APPENDIX. FROM A DOUBLE-OBSTACLE PHASE FIELD TO SURFACE DIFFUSION ON A VOID

Conventions. The field u equals +1 in metal and −1 in a void, and |u| ≤ 1 everywhere. The free energy is

F = ∫ a [ε|∇u|²/2 + (1 − u²)/(2ε)] dV,

with a an energy per area and ε a length. Where |u| < 1, its variational derivative is w = a(−ε∇²u − u/ε). The field evolves by

∂u/∂t = ∇·(M∇Φ), M = m(1 − u²)/ε, Φ = w + βφ,

where φ is the electric potential and β a constant fixed in Problem 4. The signed distance d from the surface u = 0 is positive in the metal. The curvature κ = −∇²d is the sum of the principal curvatures and is positive for convex metal. The surface velocity v is positive when metal advances into the void. The scaled distance is s = d/ε, and ∇ₛ and Δₛ denote the gradient and Laplacian along the surface.

PROBLEM 1. Surface energy and width

Find the least energy per area of a flat layer joining void to metal, and the width of the region with |u| < 1.

Solution. For any profile u(d), the inequality p² + q² ≥ 2pq gives

ε(u′)²/2 + (1 − u²)/(2ε) ≥ |u′| √(1 − u²).

Integration over d, with u running from −1 to +1, yields

energy per area ≥ a ∫₋₁¹ √(1 − u²) du = πa/2.

Equality requires εu′ = √(1 − u²). With u = 0 at d = 0 the solution is

u = sin(d/ε) for |d| ≤ πε/2,

continued by u = −1 on the void side and u = +1 on the metal side. The bound is therefore reached, and

γ = πa/2, width = πε.

The width depends on ε, while γ does not.

PROBLEM 2. The potential of a curved surface

Let κ and w be constant across the layer. Find w, and its limit for εκ → 0.

Solution. For a field that depends on d alone, ∇²u = u″ − κu′. With b = εκ and W = εw/a, the definition of w becomes

d²u/ds² − b du/ds + u = −W.

At each edge of the layer |u| = 1, and stationarity of the energy with respect to the edge position gives du/ds = 0. The sum u + W is thus an oscillation with angular frequency ω = √(1 − b²/4) and growth factor exp(bs/2), where |b| < 2. Measured from the void edge at s = 0,

u = −W − (1 − W) exp(bs/2) [cos ωs − (b/(2ω)) sin ωs].

The next zero of du/ds lies at s = π/ω. There u must equal +1, so

1 + W = (1 − W) exp(πb/(2ω)).

Solving for W gives

w = (a/ε) tanh[πb/(4ω)].

As b → 0, ω → 1 and tanh[πb/(4ω)]/b → π/4. Hence

w → πaκ/4 = γκ/2.

The factor 1/2 comes from the jump of u, which is two across the layer.

PROBLEM 3. Motion of the layer

Derive the surface law to leading order in ε. The premises are that ε is small against the radii of curvature and against the lengths over which Φ varies along the surface, that u keeps the profile sin s, and that the change of φ across the layer vanishes with ε. Check that Φ is uniform across the layer in this limit.

Solution. Near the surface ∂u/∂t = v ∂u/∂d, and the evolution equation reads

v ∂u/∂d = ∂/∂d(M ∂Φ/∂d) − κM ∂Φ/∂d + ∇ₛ·(M∇ₛΦ).

Take Φ uniform across the layer in the last term, and omit the curvature term for the moment. Since M = 0 where |u| = 1, no normal flux crosses either edge. Integration across the layer gives

2v = (∫M dd) ΔₛΦ.

The integrated mobility is

∫M dd = m ∫cos²s ds = πm/2,

with s running from −π/2 to π/2. Therefore

v = (πm/4) ΔₛΦ.

To find how much Φ varies across the layer, integrate from the void edge to a point s inside it:

M ∂Φ/∂d = v [sin s − (2/π)(s + sin s cos s)].

Division by M = m cos²s/ε and a second integration give

Φ(s) − Φ(0) = (ε²v/m) [1/cos s − (2/π) s tan s − 1].

With s = π/2 − t and t → 0, the first two terms in the bracket together tend to 2/π. The bracket thus stays finite and equals −(1 − 2/π) at either edge. The variation of Φ is of order ε² and vanishes in the limit. The normal flux M ∂Φ/∂d is of order v, so the omitted curvature term integrates to order εκv and vanishes relative to 2v.

For a part of Φ that varies along the surface as a sinusoid of wave number k, ΔₛΦ = −k²Φ. The difference between edge and centre, divided by the centre value, is then

(π − 2)ε²k²/4.

Since Φ and φ are uniform across the layer in the limit, so is w, as Problem 2 required. Insertion of w = γκ/2 gives

v = (πm/8) Δₛ(γκ + 2βφ).

PROBLEM 4. Matching to atomic surface diffusion

Atoms of volume Ω diffuse with coefficient Dₛ in a surface layer of thickness δ and number density 1/Ω. The force on an atom is qE, with q its effective charge and E = −∇φ. Find a, m and β.

Solution. The metal fraction is (1 + u)/2. Adding one atom changes the integral of this fraction by Ω and the integral of u by twice Ω. Half the potential per atom is therefore Ωw + qφ/2 = ΩΦ, which fixes

β = (q/Ω)/2.

At the surface the potential per atom is Ωγκ + qφ. The Einstein relation gives the number of atoms crossing unit length of surface per time,

J = −[Dₛδ/(Ωk_BT)] ∇ₛ(Ωγκ + qφ).

Conservation of volume, v = −Ω∇ₛ·J, with uniform Dₛ and T, yields

v = L Δₛ(γκ + qφ/Ω), L = DₛδΩ/(k_BT).

Comparison with Problems 1 and 3 gives

a = 2γ/π, m = 8L/π.

The integrated mobility πm/2 belongs to the flux of u. The coefficient πm/8 in the law for v is smaller by a factor of four: one factor of two comes from the jump of u, the other from w = γκ/2. The length ε has dropped out.

PROBLEM 5. A void face in a narrow line

A void separates the metal from one side liner over a long stretch. The remaining metal fills 0 < y < H + h(x,t), where y = 0 is the opposite liner. Both liners are modelled as walls that pass neither atoms nor current. The conductivity of the metal is uniform, and the mean force on an atom is f = qE > 0 along +x. Find the decay rate and velocity of a small ripple h = A cos kx.

Solution. To first order in A, κ = −∂²h/∂x² and v = ∂h/∂t. Write φ = −Ex + φ₁. No current crosses the free face, so ∂φ₁/∂y = −E ∂h/∂x at y = H. At y = 0, ∂φ₁/∂y = 0. The solution of Laplace's equation is

φ₁ = EA cosh(ky) sin(kx)/sinh(kH),

and at the face φ₁ = EA coth(kH) sin kx. The surface law becomes

∂h/∂t = −Lγk⁴A cos kx − Lk²(f/Ω)A coth(kH) sin kx.

A decaying, travelling ripple h = A exp(−Γt) cos[k(x − ct)] satisfies it with

Γ = Lγk⁴, c = −Lk(f/Ω) coth(kH).

In this first-order problem capillarity sets the decay and the current sets the motion. The ripple moves against the force on the atoms.

PROBLEM 6. Void beside the liner: parameters and shape change

Apply the chain to a model metal line with the geometry of a Ta-lined Cu line. The line is 40 nm wide, and the void beside the liner is 10 nm deep. The temperature is 600 K. The void face carries a ripple of wavelength 120 nm and amplitude 1 nm. The phase-field layer is chosen 2.5 nm wide.

The assumed material parameters are γ = 1.5 J/m², Dₛ = 10⁻¹² m²/s, δ = 0.25 nm and Ω = 0.012 nm³. The effective charge is q = −Ze with assumed Z = 5, and the assumed field has magnitude 1000 V/m and points along −x. The force on the atoms then points along +x, with the electron flow. Find the phase-field parameters, the decay time and velocity of the ripple, and the wavelength at which Γ = |c|k.

Solution. The metal left beside the void has width H = 30 nm. Problems 1 and 4 give

a = 2γ/π = 0.955 J/m²
ε = width/π = 0.796 nm
L = 3.62 × 10⁻³¹ m⁶/(J s)
m = 8L/π = 9.22 × 10⁻³¹ m⁶/(J s).

The amplitude plus half the layer width is 2.25 nm. This is less than the depth of the void, so the layer does not touch the liner. The relative variation of the periodic part of Φ across the layer, from Problem 3, is 4.95 × 10⁻⁴.

In phase-field parameters the decay rate is

Γ = (πm/8)(πa/2)k⁴ = π²amk⁴/16,

which gives a decay time 1/Γ = 0.245 s. The force is f = Ze|E|, and the ripple moves at

|c| = 1.38 nm/s

towards −x, against the electron flow. During one decay time it travels 0.338 nm.

The condition Γ = |c|k, with X = kH, becomes

X² tanh X = fH²/(Ωγ).

The left side increases with X from zero without bound, so there is one positive root, X = 0.347. The corresponding wavelength is

λ* = 2πH/X = 544 nm.

For wavelengths below λ*, Γ > |c|k: the amplitude falls by a factor e before the ripple has moved by 1/k. The given ripple belongs to this range. For wavelengths above λ*, the ripple moves farther than 1/k within one decay time. Since L cancels from the condition, λ* does not depend on Dₛ or δ.

The rates Γ and |c|k are plotted against the ripple wavelength λ, with H = 30 nm, T = 600 K, |E| = 1000 V/m and the assumed material parameters held fixed. Γ falls more steeply than |c|k as the wavelength grows, and the two curves cross at λ* = 544 nm.

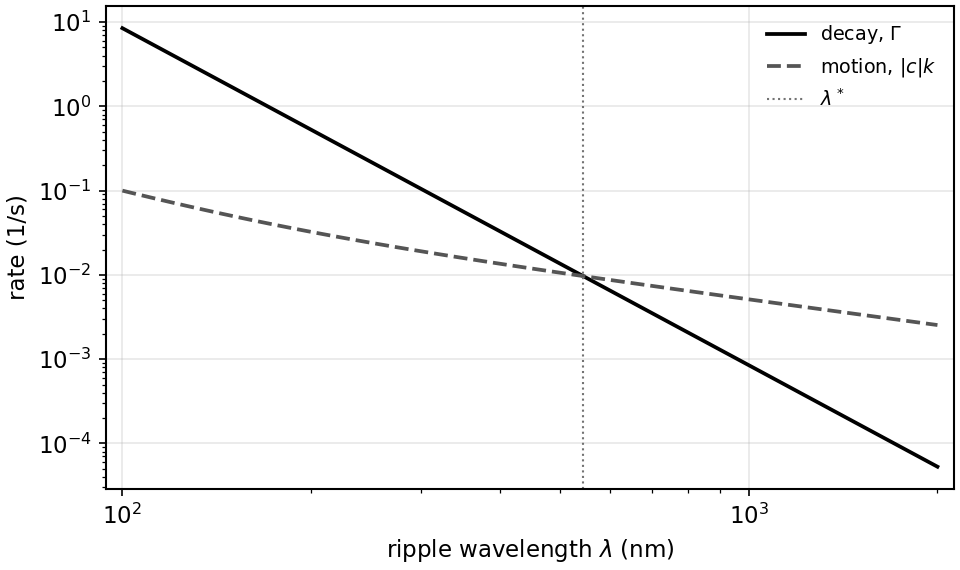

These values belong to the model with its assumed parameters. A different small ε changes the computed layer width and leaves a, m, Γ, c and λ* unchanged in the sharp-interface limit:

γ = πa/2, ∫M dd = πm/2, width = πε,
v = (πm/8) Δₛ(γκ + qφ/Ω).